A Larmor frequency and a coil constant from the Bloch–Siegert shift

The problem

Take a model defect in a semiconductor: one electron spin ½, without relaxation or coupling to nuclei. A static field along z sets its Larmor frequency ω₀, and an rf coil drives it along x:

H = (ħω₀/2)σz + ħΩ cos(ωt) σx.

Here σz and σx are Pauli matrices, and Ω/2π = κI for a coil current of amplitude I. These resonance frequencies f = ω_res/2π are made for the exercise:

I = 20 mA: f = 5608.70 kHz
I = 40 mA: f = 5625.03 kHz
I = 60 mA: f = 5652.53 kHz
I = 80 mA: f = 5690.96 kHz

Each f has an independent error with standard deviation u = 0.05 kHz. Take the currents as error-free for now. Find f₀ = ω₀/2π and κ, with their uncertainties.

Step 1. Define the resonance

Floquet's theorem allows solutions ψ = e^(−iεt) Σ cₙ e^(inωt)|sₙ⟩. The drive flips the spin while changing n by one, so take sₙ = ↑ for even n and ↓ for odd n. With b = Ω/2 and λ = ε − ω/2, the Schrödinger equation becomes

λcₙ = [(n − ½)ω + (−1)ⁿω₀/2]cₙ + b(cₙ₋₁ + cₙ₊₁).   (1)

Let P be the period-averaged weight of ↑ in one Floquet state; the orthogonal state has 1 − P. Averaging over the starting and final times removes their interference and leaves a spin-flip probability 2P(1 − P). Resonance means its maximum, P = ½.

Predict: what does this require of λ?

The Hellmann–Feynman theorem gives ∂λ/∂ω₀ = P − ½. Resonance therefore requires ∂λ/∂ω₀ = 0 at fixed ω and b.

Step 2. Find the shift

Put Δ = ω₀ − ω. The components n = 0 and 1 have the nearly equal diagonal entries ±Δ/2.

Predict: does the rotating drive ħb(σx cos ωt + σy sin ωt) shift the resonance?

It couples these two components to each other and to no others. Then λ² = b² + Δ²/4, and resonance lies at Δ = 0 for any b: the shift vanishes.

For the linear drive, define A = 2ω + Δ/2. Eliminating the components n < 0 from (1) adds to the entry Δ/2 the continued fraction

K(λ) = b²/[A + λ − b²/(A − Δ + λ − …)].

Eliminating n > 1 adds −K(−λ) to the entry −Δ/2. Write K = S − rλ, with S and r even in λ. The remaining 2 × 2 determinant gives

(1 + r)²λ² = b² + (Δ/2 + S)².   (2)

For small b/ω near resonance, λ is of order b and Δ of order b², so

S = b²/A + b²(λ² + b²)/A³ + O(b⁶),   r = b²/A² + O(b⁴).

Predict: is the resonance simply at Δ/2 + S = 0?

No, because r also depends on ω₀: to leading order, ∂r/∂Δ = −b²/A³. Differentiate (2), set ∂λ/∂Δ = 0 and use λ² ≈ b². Through order b⁴,

Δ/2 + S = −2b⁴/A³, so Δ = −2b²/A − 8b⁴/A³.

Inserting A ≈ 2ω − b²/(2ω) gives ω₀ = ω − b²/ω − 5b⁴/(4ω³). Solving for ω yields Shirley's expansion of the Bloch–Siegert shift:

ω_res = ω₀ + Ω²/(4ω₀) + Ω⁴/(64ω₀³) + O(Ω⁶/ω₀⁵).   (3)

Step 3. Invert

Predict: which function of f is linear in I² to this order?

The three terms of (3) form the square ω₀[1 + Ω²/(8ω₀²)]². With y = √f and x = I²,

y = p + qx,   f₀ = p²,   κ = √(8qp³).

To first order δy = δf/(2√f), so the least-squares weights are wᵢ = 4fᵢ/u². Let W = Σwᵢ, let x̄ and ȳ be the weighted means, and let D = Σwᵢ(xᵢ − x̄)². Minimising Σwᵢ(yᵢ − p − qxᵢ)² gives

q = Σwᵢ(xᵢ − x̄)yᵢ/D = 9.124 × 10⁻⁵ √kHz/mA²,
p = ȳ − qx̄ = 74.8546 √kHz.

Step 4. Carry the errors through

Predict: which has an error uncorrelated with that of q, the intercept p or the mean ȳ?

The mean does. Both ȳ and q are linear in the independent yᵢ, whose variances are 1/wᵢ. Hence var ȳ = 1/W, var q = 1/D, and their covariance is Σwᵢ(xᵢ − x̄)/(WD) = 0.

Insert δp = δȳ − x̄δq into δf₀ = 2pδp and δκ/κ = δq/(2q) + 3δp/(2p). Adding the uncorrelated parts in quadrature gives the standard uncertainties

u(f₀) = 2p√(1/W + x̄²/D),
u(κ)/κ = √{9/(4p²W) + [1/(2q) − 3x̄/(2p)]²/D}.

The inferred parameters are

f₀ = 5603.21 ± 0.04 kHz,
κ = 17.497 ± 0.007 kHz/mA.

The minimised sum is χ² = 2.2, with two degrees of freedom.

Step 5. Check systematic errors

Predict: may the Ω⁴ term be dropped?

A straight-line fit of f against I² has intercept f₀ and slope κ²/(4f₀) in that approximation. It returns κ = 17.534 kHz/mA, higher by 5.3 times u(κ), so the term must stay.

The remainder f − f₀ − κ²I²/(4f₀) is plotted against I² for the data and both fits, with f₀ = 5603.21 kHz and κ = 17.497 kHz/mA held fixed in the subtraction. The Ω⁴ term is the parabola, which reaches 0.34 kHz at the largest current, compared with an error u = 0.05 kHz on each point. The straight line also passes near the data, but only by absorbing this term into an extra slope, which raises its κ.

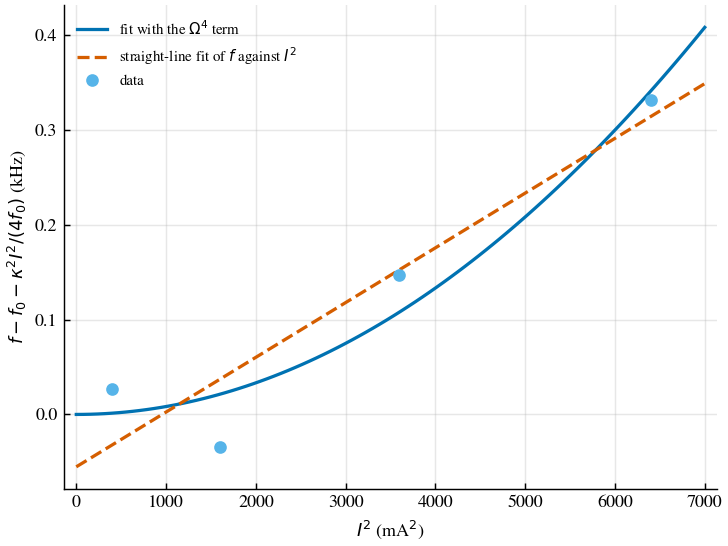

To test the higher terms, diagonalise (1) for −5 ≤ n ≤ 6 with the fitted parameters at the largest current, where Ω/ω₀ = 0.25. The resonance lies 0.023 kHz below the value from the three terms of (3), a difference smaller than u.

Predict: what if every true current is 1 + η times its reading?

Rescaling x leaves p and χ² unchanged, so f₀ is unaffected and the residuals cannot reveal the error. The fitted κ is 1 + η times the true one. A calibration uncertainty of 1 % therefore contributes 0.17 kHz/mA to the uncertainty of κ, more than the frequency errors do.